SOLUTION KEY: GREEN FUNCTION AND DENSITY OF STATES OF COUPLED CHAINS

Question

A model oxide in the spirit of Sr2CuO3-type geometry consists of parallel chains with weak hopping between them. Its sites are placed on a simple orthorhombic lattice, with one orbital per site. Derive the lattice Green function as an integral over Bessel functions, and the density of states as a convolution of chain densities. Use two independent methods. Evaluate the Green function at the lower band edge for the simple cubic lattice and for the coupled chains.

Conventions

The derivation is for d axes, j = 1 … d. Sites are labelled by integer vectors R = (R_1, …, R_d), and their orbitals |R⟩ are orthonormal. The site energy is zero. Along axis j the hopping matrix element between nearest neighbours is −t_j, with t_j > 0. Thus

H = H_1 + … + H_d,  H_j = −t_j (S_j + S_j⁻¹),

where S_j shifts a state by one site along axis j. Define

B = 2(t_1 + … + t_d),  G_R(E) = ⟨R|(E − H)⁻¹|0⟩.

The density of states per site, for one spin direction, is the function ρ_d with ⟨0|f(H)|0⟩ = ∫ f(ε) ρ_d(ε) dε for every continuous f. The variable s has the dimension of an inverse energy. J_n and I_n are the Bessel and modified Bessel functions.

Result to be shown

(A) For Im E > 0:
G_0(E) = −i ∫₀^∞ exp(iEs) ∏_j J_0(2t_j s) ds.

(B) For real E < −B:
G_R(E) = −∫₀^∞ exp(−|E|s) ∏_j I_{|R_j|}(2t_j s) ds.
For d ≥ 3 this also holds at E = −B, where G_R is the limit from below the band.

(C) ρ_d is the convolution of the d chain densities
ρ_1(ε; t_j) = 1/[π √(4t_j² − ε²)] for |ε| < 2t_j, and zero outside.

(D) For d = 3 and equal hoppings t:
G_0(−6t) = −W/(6t),  W = ∫₀^∞ exp(−s) I_0(s/3)³ ds.

FIRST DERIVATION: BLOCH STATES

Step 1. Diagonalise. Bloch states with dimensionless wave numbers k_j in (−π, π] have the energy

ε(k) = −2 Σ_j t_j cos k_j,

which lies between −B and B. Hence

G_R(E) = ∫ d^dk/(2π)^d exp(ik·R)/(E − ε(k)).

Step 2. Introduce s. For Im E > 0,

1/(E − ε) = −i ∫₀^∞ exp[i(E − ε)s] ds.

The modulus of the integrand is exp(−s Im E), so the double integral over k and s converges absolutely and its order may be exchanged.

Step 3. Factorise. The energy is a sum over axes, so its exponential is a product. Each axis contributes

∫ dk/(2π) exp(ikn) exp(2its cos k) = iⁿ J_n(2ts).

For R = 0 every n is zero, and (A) follows.

Step 4. Go below the band. For E = −|E| < −B the sum |E| + ε(k) is positive for all k, and

1/(E − ε) = −∫₀^∞ exp[−(|E| + ε)s] ds.

The order may again be exchanged. Each axis now contributes

∫ dk/(2π) exp(ikn) exp(2ts cos k) = I_{|n|}(2ts),

which gives (B) for |E| > B.

Step 5. Reach the edge. The integrand in (B) is non-negative and grows as |E| falls to B. By monotone convergence the limit may be taken under the integral. Since I_n(z) approaches e^z/√(2πz) at large z, the integrand at the edge decays as s^(−d/2). The integral is therefore finite for d ≥ 3 and diverges for d = 1 and d = 2.

Step 6. Obtain the density. With f(H) = exp(−iHs), the factorisation of step 3 reads

∫ exp(−iεs) ρ_d(ε) dε = ∏_j J_0(2t_j s).

For a single chain, the substitution ε = −2t cos k turns dk/π on (0, π) into dε/[π √(4t² − ε²)]. This is ρ_1, and its Fourier transform is J_0(2ts). The transform of ρ_d is thus the product of the chain transforms. By the convolution theorem and the uniqueness of the Fourier transform, (C) follows.

Step 7. Specialise to the cubic edge. Put t_j = t, d = 3 and |E| = B = 6t in (B), and substitute s′ = 6ts. Then 2ts = s′/3 and ds = ds′/(6t), which is (D).

SECOND DERIVATION: COUNTING WALKS

No Bloch state is used here. Write T_j = −H_j and T = −H. All matrix elements of T are non-negative.

Step 1. Count walks on one chain. A walk of n steps from 0 to R_j exists if n = 2m + |R_j| with m = 0, 1, 2, …. It has m steps against the direction of R_j and m + |R_j| along it, so there are n!/[m!(m + |R_j|)!] such walks. Each has weight t_jⁿ. Therefore

Σ_n (sⁿ/n!) ⟨R_j|T_jⁿ|0⟩ = Σ_m (t_j s)^(2m+|R_j|)/[m!(m + |R_j|)!] = I_{|R_j|}(2t_j s).

Step 2. Combine the axes. The T_j commute, so the multinomial theorem gives

⟨R|Tⁿ|0⟩ = Σ n!/(n_1! … n_d!) ∏_j ⟨R_j|T_j^(n_j)|0⟩,  n_1 + … + n_d = n.

Division by n! turns the sum into a product of series:

Σ_n (sⁿ/n!) ⟨R|Tⁿ|0⟩ = ∏_j I_{|R_j|}(2t_j s).

Step 3. Sum the resolvent below the band. All walks of n steps together have weight Bⁿ, so for |E| > B the series

G_R(−|E|) = −Σ_n ⟨R|Tⁿ|0⟩/|E|^(n+1)

converges. Insert 1/|E|^(n+1) = ∫₀^∞ (sⁿ/n!) exp(−|E|s) ds. All terms are non-negative, so sum and integral may be exchanged. Step 2 then gives (B). As |E| falls to B, each term of the series grows, and monotone convergence gives the edge value. The large-argument form of I_n shows that it is finite for d ≥ 3.

Step 4. Continue to complex energy. For Im E > B, expand G_0(E) = Σ_n ⟨0|Hⁿ|0⟩/E^(n+1) and insert

1/E^(n+1) = (−i)^(n+1) ∫₀^∞ (sⁿ/n!) exp(iEs) ds.

The summed moduli are bounded by exp[(B − Im E)s], which is integrable, so the exchange is allowed. Closed walks have an even number of steps along each axis, and the factor (−i)ⁿ gives their series alternating signs:

Σ_n [(−is)ⁿ/n!] ⟨0|Hⁿ|0⟩ = ∏_j Σ_m (−1)^m (t_j s)^(2m)/(m!)² = ∏_j J_0(2t_j s).

This is (A) for Im E > B. Because |J_0| ≤ 1 on the real axis, both sides of (A) are analytic for Im E > 0. They agree on part of this half-plane and hence on all of it.

Step 5. Identify the density by its moments. For one chain, step 1 gives ⟨0|H_j^(2m)|0⟩ = t_j^(2m) (2m)!/(m!)², while odd moments vanish. The density ρ_1 has the same moments: with ε = 2t sin θ,

∫ ε^(2m) ρ_1 dε = (2t)^(2m) (1/π) ∫ sin^(2m)θ dθ = t^(2m) (2m)!/(m!)²,

where θ runs from −π/2 to π/2. The multinomial formula of step 2, written for H, is also the rule for moments of a convolution. So ρ_d and the convolution in (C) share all moments. Both vanish outside [−B, B], and on a bounded interval the moments fix the density. This proves (C).

Step 6. Evaluate the cubic edge. For |E| = 6t and R = 0, the integral from step 3 is

G_0(−6t) = −∫₀^∞ exp(−6ts) I_0(2ts)³ ds.

Measuring s in units of 1/(6t) gives (D).

NUMERICAL PART

Take the assumed hoppings t_a = 0.5 eV along the chains and t_b = 0.05 eV along both transverse axes, so r = t_b/t_a = 0.1. The lower edge lies at −B = -1.2 eV. With u = 2t_a s, (B) becomes

G_0(−B) = −F(r)/(2t_a),  F(r) = ∫₀^∞ exp[−(1 + 2r)u] I_0(u) I_0(ru)² du.

The cubic constant is W = 3F(1).

Integrate numerically up to u = U. Beyond U, use I_0(z) ≈ e^z (2πz)^(−1/2) [1 + 1/(8z)] and keep the first correction in 1/u:

tail ≈ [2U^(−1/2) + (2c/3)U^(−3/2)]/[r(2π)^(3/2)],  c = (1 + 2/r)/8.

With U = 200 for r = 1 and U = 500 for the coupled chains:

W = 1.5164
F(r) = 1.963
G_0(−B) = −1.963 eV⁻¹ for the coupled chains
G_0(−6t_a) = −0.5055 eV⁻¹ for a cubic model with t = t_a

The magnitude is larger for the coupled chains. Indeed, exp(−z) I_0(z) decreases with z, so F(r) increases when r is reduced. As r → 0, F(r) diverges, because the integrand tends to that of a single chain.

Step 5 of the first derivation, the approach to the lower band edge, is illustrated by plotting −G_0(−B) against t_b at fixed t_a = 0.5 eV, with U = 200 along the whole curve. The edge value is finite throughout the plotted range and rises ever more steeply as t_b is reduced towards the single-chain limit. At t_b = t_a the curve meets the value of the cubic model.

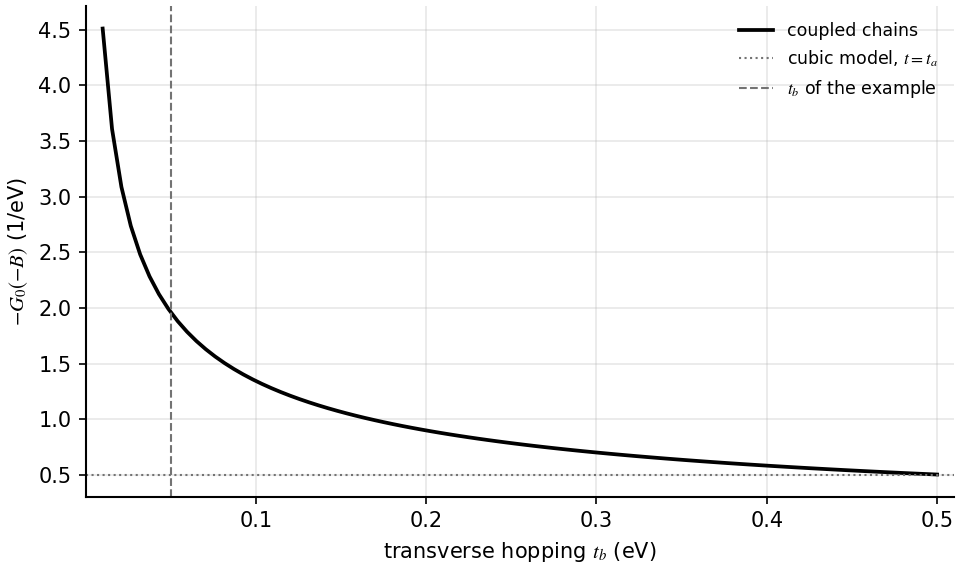

At mid-band, (C) with transverse energies −2t_b cos p and −2t_b cos q gives

ρ_3(0) = (1/π²) ∫₀^π ∫₀^π dp dq / {2πt_a √[1 − r²(cos p + cos q)²]}.

The square root is real because 2r < 1. The result is 0.3199 eV⁻¹ per site and spin direction, against 0.3183 eV⁻¹ for an isolated chain. The coupled value is larger because the root never exceeds 1.

WHAT EACH ROUTE ASSUMES

Both routes assume an infinite lattice, orthonormal orbitals, and a Hamiltonian that is a sum of nearest-neighbour terms, one for each axis. Both take t_j > 0, which places the wave number k = 0 at the lower edge. With every t_j > 0, the integral for the edge value is finite for d ≥ 3 and diverges for d = 1 and d = 2.

The first route assumes translation symmetry in the form of Bloch's theorem. It uses the additivity of ε(k), the exchange of absolutely convergent integrals, and the uniqueness of the Fourier transform.

The second route assumes that H is bounded and that its single-axis parts commute. It uses the non-negative walk weights below the band, analytic continuation for complex E, and the fact that moments determine a density on a bounded interval.